# Depolarisation produced by a small spread of ellipsometric angles

## Statement

A detector receives light from an ensemble of isotropic reflectors whose ellipsometric angles $\psi$ and $\Delta$ differ slightly from member to member. The members may be the wavelengths within a spectral band or patches of a film of uneven thickness. Each member has the parameters

$$N=\cos 2\psi,\qquad C=\sin 2\psi\cos\Delta,\qquad S=\sin 2\psi\sin\Delta, \tag{1}$$

which obey $N^2+C^2+S^2=1$. If the members add in intensity, the detector records averages $\langle N\rangle$, $\langle C\rangle$, $\langle S\rangle$ weighted with the reflected intensity. The **depolarisation** is defined here as

$$D=1-\left(\langle N\rangle^2+\langle C\rangle^2+\langle S\rangle^2\right). \tag{2}$$

To second order in the spread of the angles, $D$ equals

$$\boxed{D_2=4\,\mathrm{var}\,\psi+\sin^2(2\psi_0)\,\mathrm{var}\,\Delta .} \tag{3}$$

The angles are in radians, $\psi_0=\langle\psi\rangle$ and $\Delta_0=\langle\Delta\rangle$ are their means, and the variances are formed with the same intensity weights. The covariance of $\psi$ and $\Delta$ does not enter, and no particular shape of the distribution is assumed.

If every member has $|\psi-\psi_0|\le a$ and $|\Delta-\Delta_0|\le b$, the error of Eq. (3) is bounded by

$$|D-D_2|\le \frac{16}{3}\,a^2\,\mathrm{var}\,\psi+\left(4a+\frac{b^2}{3}\right)\mathrm{var}\,\Delta . \tag{4}$$

For incident light linearly polarised midway between the p and s directions, the reflected light has the degree of polarisation $P=\sqrt{1-D}$.

## Conventions and premises

Fields vary in time as $e^{i\omega t}$. The p direction lies in the plane of incidence and the s direction is normal to it. A member reflects the two field components with amplitude coefficients $r_p$ and $r_s$, and

$$\rho=\frac{r_p}{r_s}=\tan\psi\,e^{i\Delta},\qquad R=\frac{|r_p|^2+|r_s|^2}{2}.$$

Here $R$ is the reflectance for unpolarised light. Since $|r_p|^2=2R\sin^2\psi$ and $|r_s|^2=2R\cos^2\psi$, Eq. (1) is equivalent to

$$|r_p|^2=R(1-N),\qquad |r_s|^2=R(1+N),\qquad r_pr_s^*=R(C+iS). \tag{5}$$

Four premises are used.

1. **Isotropy.** No member converts p light into s light or the reverse, and all members are described in the same p, s basis.
2. **Incoherence.** Interference terms between different members vanish in the detected signal, so their Stokes vectors add.
3. **Common illumination.** All members receive the same polarisation state. Member $k$ receives a fraction $f_k\ge 0$ of the incident power, independent of that state, with $\sum_k f_k=1$. The detector responds equally to all members.
4. **Small spread.** Neither $r_p$ nor $r_s$ vanishes, so $0<\psi<\pi/2$ and $\Delta$ is defined up to a multiple of $2\pi$. These multiples can be chosen so that all $\Delta_k$ lie close together, and $\varepsilon=\max(a,b)$ is the small quantity of the expansion.

For a continuous ensemble the sums below become integrals.

### The weights

Define the Stokes parameters by $I=|E_p|^2+|E_s|^2$, $Q=|E_p|^2-|E_s|^2$ and $U+iV=2E_p^*E_s$. Reflection multiplies $E_p$ by $r_p$ and $E_s$ by $r_s$. By Eq. (5), one member therefore acts on $(I,Q,U,V)$ with the Mueller matrix

$$M=R\begin{pmatrix}1&-N&0&0\\-N&1&0&0\\0&0&C&S\\0&0&-S&C\end{pmatrix}. \tag{6}$$

By premises 2 and 3 the ensemble acts with $\sum_k f_kM_k$. This matrix has the form (6), with $R$ replaced by $\bar R=\sum_k f_kR_k$ and with $N$, $C$, $S$ replaced by averages of the kind

$$\langle X\rangle=\sum_k w_kX_k,\qquad w_k=\frac{f_kR_k}{\bar R},\qquad \sum_k w_k=1. \tag{7}$$

Equation (7) is the meaning of intensity weighting throughout. The deviations from the mean angles are written

$$u_k=\psi_k-\psi_0,\qquad v_k=\Delta_k-\Delta_0,$$

so that $\langle u\rangle=\langle v\rangle=0$, $\mathrm{var}\,\psi=\langle u^2\rangle$ and $\mathrm{var}\,\Delta=\langle v^2\rangle$. The covariance is $\langle uv\rangle$. Two abbreviations are used: $s_0=\sin 2\psi_0$ and $c_0=\cos 2\psi_0$.

### The meaning of D

The averaged matrix turns the incident vector $(1,0,1,0)$, which is linear polarisation midway between p and s, into $\bar R\,(1,-\langle N\rangle,\langle C\rangle,-\langle S\rangle)$. The degree of polarisation, $\sqrt{Q^2+U^2+V^2}/I$, of this output is $P=\sqrt{1-D}$, as stated. Hence $1-P=D/2+O(D^2)$.

For any fully polarised input, $I^2-Q^2=U^2+V^2$, and the output, marked by primes, obeys

$$I'^2-Q'^2-U'^2-V'^2=\bar R^2D\,(U^2+V^2).$$

Pure p or pure s light has $U=V=0$ and stays fully polarised whatever the value of $D$.

## First derivation: moments of the averaged parameters

This route expands each parameter about the mean angles, averages term by term, and then forms the sum of squares.

**Step 1: expand one member.** Combine $C$ and $S$ into $Z=C+iS=\sin 2\psi\,e^{i\Delta}$, so that

$$D=1-\langle N\rangle^2-|\langle Z\rangle|^2 .$$

With $\psi=\psi_0+u$ and $\Delta=\Delta_0+v$, Taylor's theorem gives

$$\cos 2\psi=c_0-2s_0u-2c_0u^2+O(\varepsilon^3),$$

$$\sin 2\psi=s_0+2c_0u-2s_0u^2+O(\varepsilon^3),$$

$$e^{i\Delta}=e^{i\Delta_0}\left(1+iv-\tfrac12v^2\right)+O(\varepsilon^3).$$

The third derivatives of these functions are bounded, so one constant bounds the remainders of all members. Multiplying the last two series gives

$$Z=e^{i\Delta_0}\left(s_0+2c_0u+is_0v-2s_0u^2-\tfrac12s_0v^2+2ic_0uv\right)+O(\varepsilon^3).$$

**Step 2: average.** The terms linear in $u$ and $v$ vanish because the expansion is made about the weighted means. The weights are non-negative and sum to one, so the averaged remainders are still $O(\varepsilon^3)$. What is left is

$$\langle N\rangle=c_0\left(1-2\langle u^2\rangle\right)+O(\varepsilon^3), \tag{8}$$

$$\langle Z\rangle=e^{i\Delta_0}\left[s_0\left(1-2\langle u^2\rangle-\tfrac12\langle v^2\rangle\right)+2ic_0\langle uv\rangle\right]+O(\varepsilon^3). \tag{9}$$

A spread of $\psi$ thus shrinks all three parameters by the same factor, whereas a spread of $\Delta$ shrinks $C$ and $S$ and leaves $N$ unchanged.

**Step 3: square.** A product of two second moments is of fourth order. The covariance stands in the imaginary part of the bracket in Eq. (9), which has no term of zeroth order, so it enters $|\langle Z\rangle|^2$ through its square, at fourth order. Therefore

$$\langle N\rangle^2=c_0^2\left(1-4\langle u^2\rangle\right)+O(\varepsilon^3),$$

$$|\langle Z\rangle|^2=s_0^2\left(1-4\langle u^2\rangle-\langle v^2\rangle\right)+O(\varepsilon^3).$$

**Step 4: add.** With $c_0^2+s_0^2=1$, the sum of the two lines is $1-4\langle u^2\rangle-s_0^2\langle v^2\rangle+O(\varepsilon^3)$. Subtracting it from one gives

$$D=4\,\mathrm{var}\,\psi+\sin^2(2\psi_0)\,\mathrm{var}\,\Delta+O(\varepsilon^3),$$

which is Eq. (3).

### Where the covariance goes

Equations (8) and (9) also fix the direction of the averaged vector $(\langle N\rangle,\langle C\rangle,\langle S\rangle)$. Define apparent angles from this direction by $\cos 2\psi_{\rm app}=\langle N\rangle/P$ and $\Delta_{\rm app}=\arg\langle Z\rangle$. To second order, $1/P=1+2\langle u^2\rangle+\tfrac12s_0^2\langle v^2\rangle$, and so

$$\cos 2\psi_{\rm app}=c_0\left(1+\tfrac12s_0^2\langle v^2\rangle\right).$$

A small change $\eta$ of $\psi$ changes $\cos 2\psi$ by $-2s_0\eta$. The phase of the bracket in Eq. (9) is, to the same order, its imaginary part divided by $s_0$. At fixed $\psi_0$, and to second order, it follows that

$$\psi_{\rm app}=\psi_0-\tfrac18\sin 4\psi_0\,\mathrm{var}\,\Delta,\qquad \Delta_{\rm app}=\Delta_0+2\cot 2\psi_0\,\langle uv\rangle . \tag{10}$$

At this order the covariance turns the averaged vector without changing its length.

## Second derivation: determinant of the coherency matrix

This route starts from the field amplitudes. It writes $D$ as a sum over pairs of members, valid for spreads of any size, and takes the limit of small spread last. It uses none of the expansions above.

**Step 1: express D as a determinant.** Give the incident field equal p and s components. The field reflected by member $k$ is then proportional to $(r_{pk},r_{sk})$. By premise 2 the coherency matrices of the members add:

$$J=\sum_k f_k\begin{pmatrix}|r_{pk}|^2&r_{pk}r_{sk}^*\\ r_{sk}r_{pk}^*&|r_{sk}|^2\end{pmatrix}.$$

By Eqs. (5) and (7), the elements are $J_{pp}=\bar R(1-\langle N\rangle)$, $J_{ss}=\bar R(1+\langle N\rangle)$ and $J_{ps}=J_{sp}^*=\bar R(\langle C\rangle+i\langle S\rangle)$. The trace is $2\bar R$, and the determinant is $\bar R^2(1-\langle N\rangle^2-\langle C\rangle^2-\langle S\rangle^2)$. Hence

$$D=\frac{\det J}{\bar R^2}=\frac{4\det J}{(\mathrm{tr}\,J)^2}. \tag{11}$$

**Step 2: write the determinant as a sum over pairs.** Multiplying out the sums gives

$$\det J=\sum_{j,k}f_jf_k\left(|r_{pj}|^2|r_{sk}|^2-r_{pj}r_{sj}^*\,r_{sk}r_{pk}^*\right).$$

Exchanging the names $j$ and $k$ leaves the sum unchanged. Half the sum of the two versions contains a squared modulus in each term, which is Lagrange's identity:

$$\det J=\frac12\sum_{j,k}f_jf_k\,\left|r_{pj}r_{sk}-r_{sj}r_{pk}\right|^2 . \tag{12}$$

**Step 3: insert the angles.** With $\chi_k$ the phase of $r_{sk}$,

$$r_{pk}=\sqrt{2R_k}\,\sin\psi_k\,e^{i(\chi_k+\Delta_k)},\qquad r_{sk}=\sqrt{2R_k}\,\cos\psi_k\,e^{i\chi_k}.$$

The common factor $e^{i(\chi_j+\chi_k)}$ drops out of the modulus in Eq. (12), which leaves

$$\left|r_{pj}r_{sk}-r_{sj}r_{pk}\right|^2=4R_jR_k\left|Ae^{i\Delta_j}-Be^{i\Delta_k}\right|^2,$$

with $A=\sin\psi_j\cos\psi_k$ and $B=\cos\psi_j\sin\psi_k$. For real $A$ and $B$,

$$\left|Ae^{i\Delta_j}-Be^{i\Delta_k}\right|^2=(A-B)^2+4AB\sin^2\frac{\Delta_j-\Delta_k}{2}.$$

Here $A-B=\sin(\psi_j-\psi_k)$ and $4AB=\sin 2\psi_j\sin 2\psi_k$. On division by $\bar R^2$ the factors $f_jR_j$ and $f_kR_k$ become the weights of Eq. (7), and

$$D=2\sum_{j,k}w_jw_k\left[\sin^2(\psi_j-\psi_k)+\sin 2\psi_j\sin 2\psi_k\,\sin^2\frac{\Delta_j-\Delta_k}{2}\right]. \tag{13}$$

No term of this **pair formula** is negative. Together with Eq. (2) it shows that $0\le D\le 1$. It also shows that $D=0$ if and only if all members of non-zero weight have the same $\rho$.

**Step 4: reduce pair differences to variances.** Write $x=\psi_j-\psi_k=u_j-u_k$, $y=\Delta_j-\Delta_k=v_j-v_k$ and $s_k=\sin 2\psi_k$. Let double brackets denote the sum over $j$ and $k$ with weights $w_jw_k$. Since the deviations have zero mean,

$$\langle\!\langle x^2\rangle\!\rangle=2\langle u^2\rangle-2\langle u\rangle^2=2\,\mathrm{var}\,\psi,\qquad \langle\!\langle y^2\rangle\!\rangle=2\,\mathrm{var}\,\Delta . \tag{14}$$

To lowest order, $\sin^2x$ in Eq. (13) becomes $x^2$, $\sin^2(y/2)$ becomes $y^2/4$, and $s_js_k$ becomes $s_0^2$. The result is

$$2\langle\!\langle x^2\rangle\!\rangle+\tfrac12s_0^2\langle\!\langle y^2\rangle\!\rangle=4\,\mathrm{var}\,\psi+\sin^2(2\psi_0)\,\mathrm{var}\,\Delta=D_2,$$

which is again Eq. (3).

**Step 5: bound what was dropped.** Subtracting the last line from Eq. (13) leaves three terms:

$$D-D_2=-2\langle\!\langle x^2-\sin^2x\rangle\!\rangle+\tfrac12\langle\!\langle(s_js_k-s_0^2)\,y^2\rangle\!\rangle-2\langle\!\langle s_js_k\left(\tfrac14y^2-\sin^2\tfrac y2\right)\rangle\!\rangle . \tag{15}$$

For real $z$, the Taylor bounds on $\cos 2z$ give $0\le z^2-\sin^2z\le z^4/3$. In addition, $|x|\le 2a$, $|y|\le 2b$ and $0<s_k\le 1$. Each term can now be bounded with Eq. (14).

- The first has a magnitude of at most $\tfrac23\langle\!\langle x^4\rangle\!\rangle\le\tfrac83a^2\langle\!\langle x^2\rangle\!\rangle=\tfrac{16}{3}a^2\,\mathrm{var}\,\psi$.
- In the second, $s_js_k-s_0^2=(s_j-s_0)s_k+s_0(s_k-s_0)$ and $|s_k-s_0|\le 2a$, so $|s_js_k-s_0^2|\le 4a$. The term has a magnitude of at most $4a\,\mathrm{var}\,\Delta$.
- The third has a magnitude of at most $\tfrac1{24}\langle\!\langle y^4\rangle\!\rangle\le\tfrac16b^2\langle\!\langle y^2\rangle\!\rangle=\tfrac13b^2\,\mathrm{var}\,\Delta$.

The sum of the three bounds is Eq. (4).

### The third-order term

The first and third terms of Eq. (15) are $O(\varepsilon^4)$. In the second term,

$$s_js_k-s_0^2=\sin 4\psi_0\,(u_j+u_k)+O(\varepsilon^2).$$

When $(u_j+u_k)(v_j-v_k)^2$ is multiplied out and averaged, every product containing $\langle u\rangle$ or $\langle v\rangle$ vanishes, and $2\langle uv^2\rangle$ remains. Thus

$$D=D_2+\sin 4\psi_0\,\langle uv^2\rangle+O(\varepsilon^4). \tag{16}$$

The error of Eq. (3) is therefore of fourth order if $\psi_0=\pi/4$, if $\psi$ and $\Delta$ are statistically independent, or if the weighted distribution is unchanged under $(u,v)\to(-u,-v)$.

## What each route assumes

**Shared premises.** Both routes use isotropy to describe a member by $R$, $\psi$ and $\Delta$. Both use incoherence: the first adds Mueller matrices, and the second adds coherency matrices. If the amplitudes were added instead, $J$ would be built from a single vector, its determinant would vanish, and Eq. (11) would give $D=0$ for any spread. Both routes use common illumination to obtain the weights $f_kR_k/\bar R$, and neither restricts how much $R_k$ varies between members.

**First route.** This route assumes a small spread from its first step, with all $\Delta_k$ on a common branch. It needs the expansion point to be the weighted mean, since this removes the linear terms, and it needs non-negative weights to keep the averaged remainder at third order. Once the weights are given it makes no use of field amplitudes. It yields the three averaged parameters separately, and hence the shifts (10) of the apparent angles, but it gives the remainder as an order of magnitude in $\varepsilon$ without a constant.

**Second route.** This route assumes that each member has a pair of complex amplitudes $r_p$, $r_s$. Up to the pair formula (13) it needs neither a small spread nor a choice of branch, because adding $2\pi$ to one $\Delta_k$ leaves that formula unchanged. Premise 4 enters in step 4, where the sines are replaced by their arguments. The determinant depends on the length of the averaged vector and not on its direction, so this route does not give Eq. (10). It gives the sign of $D$, the bound (4) and the third-order term (16).

**The role of premise 4.** Take two members of equal weight, with the same $\psi_0$ and with phases $\Delta_0\pm b$. Equations (13) and (3) give

$$D=\sin^2(2\psi_0)\sin^2b,\qquad D_2=\sin^2(2\psi_0)\,b^2 .$$

The ratio $D_2/D=b^2/\sin^2b$ tends to one as $b\to 0$ and does not depend on $\psi_0$. At $b=\pi/2$ it is $\pi^2/4$, even in the limit $\psi_0\to 0$, where the two values of $\rho$ approach each other. A small spread of the complex ratio $\rho$ is therefore no substitute for a small spread of the angles themselves.

## Spread caused by one parameter

Let the members be labelled by a parameter $\xi$ that lies within $\pm h$ of a central value $\xi_c$. Assume that $r_p$ and $r_s$ are non-zero, twice continuously differentiable functions of $\xi$. A subscript $c$ marks values at $\xi_c$, and a prime now marks a derivative with respect to $\xi$ taken there.

The angles are linear in $\xi-\xi_c$ up to $O(h^2)$, so $\mathrm{var}\,\psi=\psi'^2\,\mathrm{var}\,\xi$ and $\mathrm{var}\,\Delta=\Delta'^2\,\mathrm{var}\,\xi$ up to $O(h^3)$. Since $R/\bar R=1+O(h)$, the variance of $\xi$ may be formed with the incident fractions $f_k$ at the same order. Equation (3) becomes

$$D=\left(4\psi'^2+\sin^2(2\psi_c)\,\Delta'^2\right)\mathrm{var}\,\xi+O(h^3).$$

Differentiating $\ln\rho=\ln\tan\psi+i\Delta$ gives

$$\frac{\rho'}{\rho_c}=\frac{2\psi'}{\sin 2\psi_c}+i\Delta' .$$

The two contributions therefore combine into one squared modulus, and the leading term of $D$ is

$$D_{\rm lin}=\sin^2(2\psi_c)\left|\frac{\rho'}{\rho_c}\right|^2\mathrm{var}\,\xi . \tag{17}$$

## Example: a thick resist film measured with finite bandwidth

### Model

A photoresist layer on silicon is modelled as a transparent, uniform film of thickness $d$ = 2000 nm on a semi-infinite substrate. The film has an assumed index $n_1$ = 1.6 and the substrate an assumed real index $n_2$ = 3.9, both taken as independent of wavelength. The ambient has $n_0=1$. The results below are those of this model.

The angle of incidence is $\theta$ = 70°. The spectrum is flat, with centre $\lambda_c$ = 600 nm and full width $W$ = 1 nm, so that $\mathrm{var}\,\lambda=W^2/12$. The detector averages over a time long compared with the inverse frequency width of the band, so the wavelengths add in intensity.

With $q_m=\sqrt{n_m^2-\sin^2\theta}$, the Fresnel coefficients from medium $m$ to medium $l$ are

$$r^s_{ml}=\frac{q_m-q_l}{q_m+q_l},\qquad r^p_{ml}=\frac{n_l^2q_m-n_m^2q_l}{n_l^2q_m+n_m^2q_l}.$$

These signs give $r_p=-r_s$ at normal incidence. For either polarisation the Airy formula for the film is

$$r=\frac{r_{01}+r_{12}e^{-i\delta}}{1+r_{01}r_{12}e^{-i\delta}},\qquad \delta=\frac{4\pi d\,q_1}{\lambda}. \tag{18}$$

The wavelength enters through the round-trip phase $\delta$. The logarithmic derivative of Eq. (18) is

$$G=\frac{\mathrm d\ln r}{\mathrm d\delta}=\frac{-i\,r_{12}\,(1-r_{01}^2)\,e^{-i\delta}}{(r_{01}+r_{12}e^{-i\delta})(1+r_{01}r_{12}e^{-i\delta})},$$

and $g=G_p-G_s$ is the derivative of $\ln\rho$ with respect to $\delta$. With $\xi=\lambda$ and $\mathrm d\delta/\mathrm d\lambda=-\delta/\lambda$, Eq. (17) gives

$$D_{\rm lin}=\sin^2(2\psi_c)\,|g_c|^2\,\frac{\delta_c^2W^2}{12\,\lambda_c^2}. \tag{19}$$

The factor $\sin^2(2\psi_c)\,|g_c|^2$ is periodic in $\delta_c$ with period $2\pi$, which corresponds to a thickness period $\lambda_c/(2q_1)$ = 232 nm. At a fixed position within this period, $D_{\rm lin}$ grows as $d^2W^2$.

### Values

At the band centre, $q_1$ = 1.295 and $\delta_c$ = 54.24 rad. To first order in $W$, the standard deviation of the phase across the band is $\delta_cW/(\sqrt{12}\,\lambda_c)$ = 0.0261 rad. The optical factors are $\sin^2 2\psi_c$ = 0.985 and $|g_c|^2$ = 0.911. Equation (19) then gives $D_{\rm lin}$ = 6.11 × 10⁻⁴.

The table lists this film as case A. Case B has a slightly smaller thickness, and case C has a wider band. The means and variances are integrals of the angles from Eq. (18) over the band, with weights proportional to $R(\lambda)$. The row for $D$ comes from Eq. (2), by integrating $N$, $C$ and $S$ with the same weights and without any expansion.

| Quantity | Case A | Case B | Case C |
|---|---|---|---|
| $d$ (nm) | 2000 | 1970 | 2000 |
| $W$ (nm) | 1 | 1 | 4 |
| $\delta_c/\pi$ | 17.27 | 17.01 | 17.27 |
| $\psi_0$ (degrees) | 41.53 | 75.32 | 41.52 |
| $\Delta_0$ (degrees) | -68.73 | -7.18 | -68.81 |
| $\sqrt{\mathrm{var}\,\psi}$ (degrees) | 0.691 | 0.298 | 2.77 |
| $\sqrt{\mathrm{var}\,\Delta}$ (degrees) | 0.318 | 7.86 | 1.30 |
| $4\,\mathrm{var}\,\psi$ | 5.81 × 10⁻⁴ | 1.08 × 10⁻⁴ | 0.00937 |
| $\sin^2(2\psi_0)\,\mathrm{var}\,\Delta$ | 3.03 × 10⁻⁵ | 0.00453 | 5.07 × 10⁻⁴ |
| $D_2$, Eq. (3) | 6.117 × 10⁻⁴ | 0.004635 | 0.009876 |
| $D_{\rm lin}$, Eq. (19) | 6.113 × 10⁻⁴ | 0.004644 | 0.009781 |
| $D$, Eq. (2) | 6.115 × 10⁻⁴ | 0.004629 | 0.009834 |
| $P$ | 0.99969 | 0.99768 | 0.99507 |

In all three cases $D_2$ agrees with $D$ to within 2 percent. In case A both $D_2$ and $D_{\rm lin}$ agree with $D$ to within 1 percent, and the spread of $\psi$ supplies the larger term of Eq. (3).

How do the depolarisation and the shares of the two angles change with the thickness of the film? The figure shows $D_{\rm lin}$ and its parts $4\psi'^2\,\mathrm{var}\,\lambda$ and $\sin^2(2\psi_c)\,\Delta'^2\,\mathrm{var}\,\lambda$ over about one thickness period, for $\theta$ = 70°, $\lambda_c$ = 600 nm and $W$ = 1 nm, with the direct averages $D$ of cases A and B as points. Case B, at 1970 nm, lies near the top of a peak produced mainly by the spread of $\Delta$, while case A, at 2000 nm, lies on its flank, where the spread of $\psi$ has taken over.

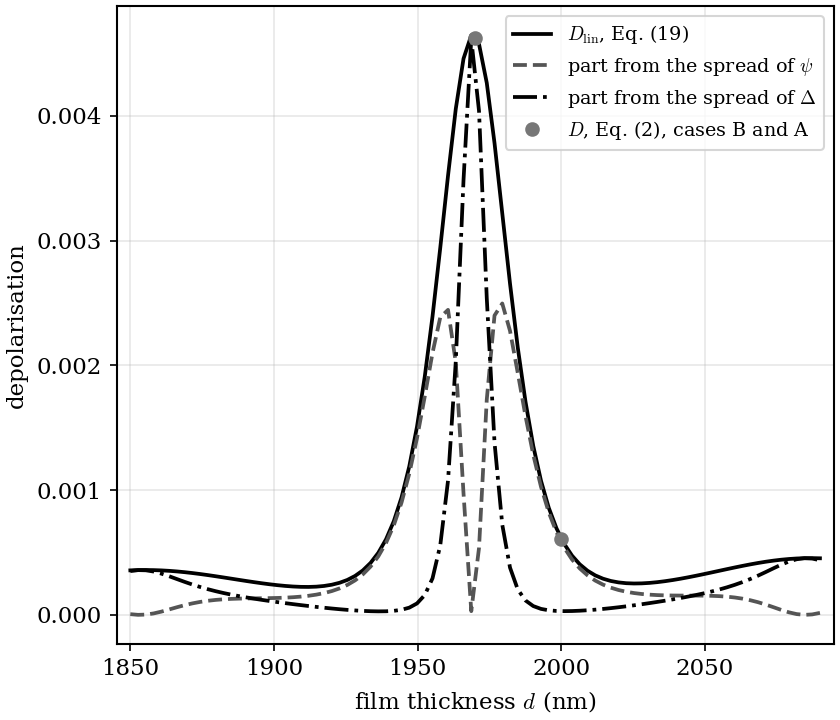

In case B the phase $\delta_c$ is close to an odd multiple of $\pi$. At such a multiple $e^{-i\delta}=-1$ and, since the Fresnel coefficients of the model are real, $g$ is purely imaginary and $\psi$ is stationary. The spread of $\Delta$ now supplies the larger term, and it enters with the factor $\sin^2 2\psi_0$ = 0.240. Reducing the thickness by 30 nm has multiplied $D$ by 7.57.

In case C the band is wider than in case A by a factor of 4. Equation (19) predicts that the depolarisation rises by a factor of 16, and the direct average gives a factor of 16.1.